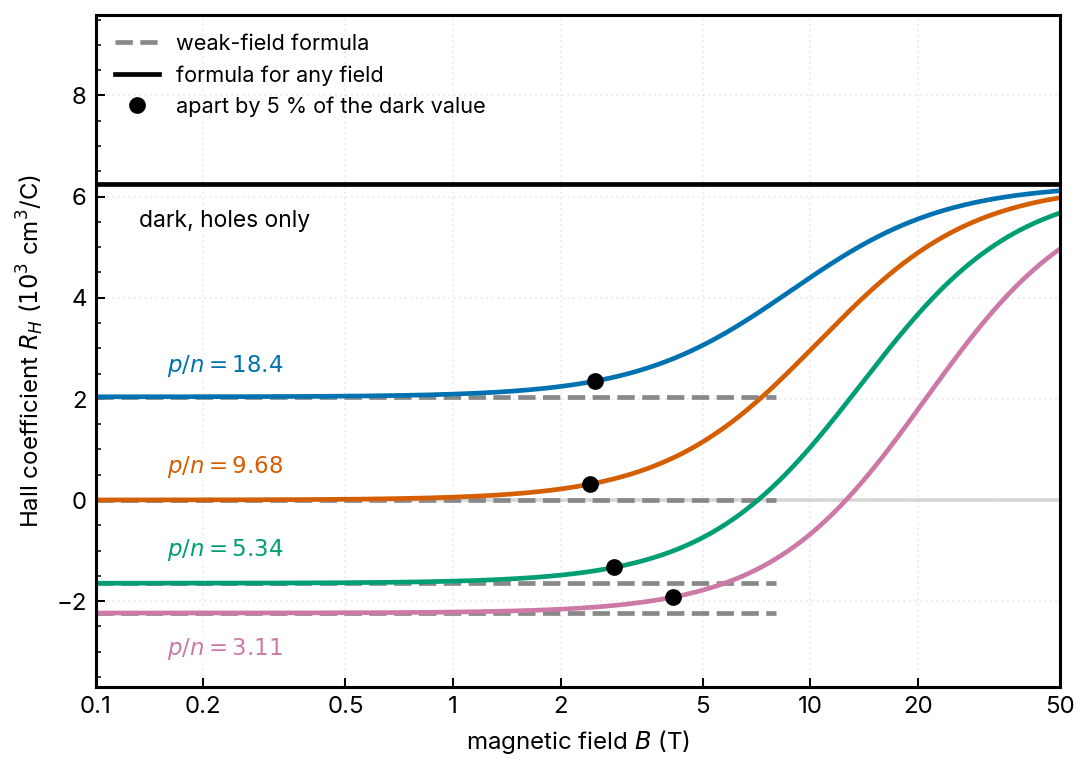

**Exercise**

A p-type film with $N_A=10^{15}\ \mathrm{cm^{-3}}$ ionized acceptors is lit uniformly, so that free electrons (density $n$) and holes (density $p$) are added in pairs. The mobilities are $\mu_e=1400$ and $\mu_h=450\ \mathrm{cm^2/(V\,s)}$. The model gives each carrier type a single collision time, independent of energy.

The weak-field formula gives a constant $R_0$ for each illumination. The formula for any field can be written as

$$R_H=R_0+(R_\mathrm{dark}-R_0)\,\frac{B^2}{B^2+B_{1/2}^2},\qquad B_{1/2}=\frac{\sigma}{eN_A\mu_e\mu_h},$$

where $R_\mathrm{dark}$ is the Hall coefficient without light, $\sigma$ the zero-field conductivity and $e$ the elementary charge.

1. You may tolerate an error of only 0.5 % of $R_\mathrm{dark}$, too small to read from the plot. Up to what field does the weak-field formula serve for all four illuminations drawn?
2. Compare the orange and pink films at low field. Which departs faster from its dashed line, by what factor, and why?

**Solution**

**1.** The black dots mark a tolerance ten times looser. Well below $B_{1/2}$ the error grows as $B^2$, so tightening the tolerance tenfold moves every dot left by about $\sqrt{10}$. The two leftmost dots, orange and blue, are close together, so both curves need checking.

At $B=B_{1/2}$ a curve has climbed half the way from its dashed line to the black line. Orange starts at zero and reaches half height, 3.1 on the axis, near 10.5 T. Its allowed fraction of the climb is 0.005:

$$B=10.5\ \mathrm T\,\sqrt{\frac{0.005}{0.995}}\approx0.74\ \mathrm T.$$

Blue has a climb of only 4.2, with half height near 9 T. Its allowed fraction is $0.005\times6.2/4.2\approx0.0074$, which gives about 0.78 T. Orange sets the limit.

**The weak-field formula is good enough from zero to about 0.7 T**, where $\mu_eB\approx0.1$. To test the method, put 0.05 in place of 0.005 for orange and compare the result with its dot.

The dark film has no such limit: with holes alone, the formula holds at every field in this model.

**2.** At low field the error is $(R_\mathrm{dark}-R_0)B^2/B_{1/2}^2$. Pink has the longer climb, 8.5 against 6.2, which by itself would make it depart faster. But find where pink passes its own half height, 2.0 on the axis: that field is twice the orange one, and it enters squared. Orange therefore departs faster, by a factor

$$\frac{6.2}{8.5}\times2^2\approx3.$$

The doubled $B_{1/2}$ also shows that the pink film conducts twice as well as the orange one. Light adds carriers of both signs and raises $\sigma$, while $p-n$ stays fixed at $N_A$. Beyond the orange illumination, this gain in conductivity outweighs the longer climb, and the usable field range widens again.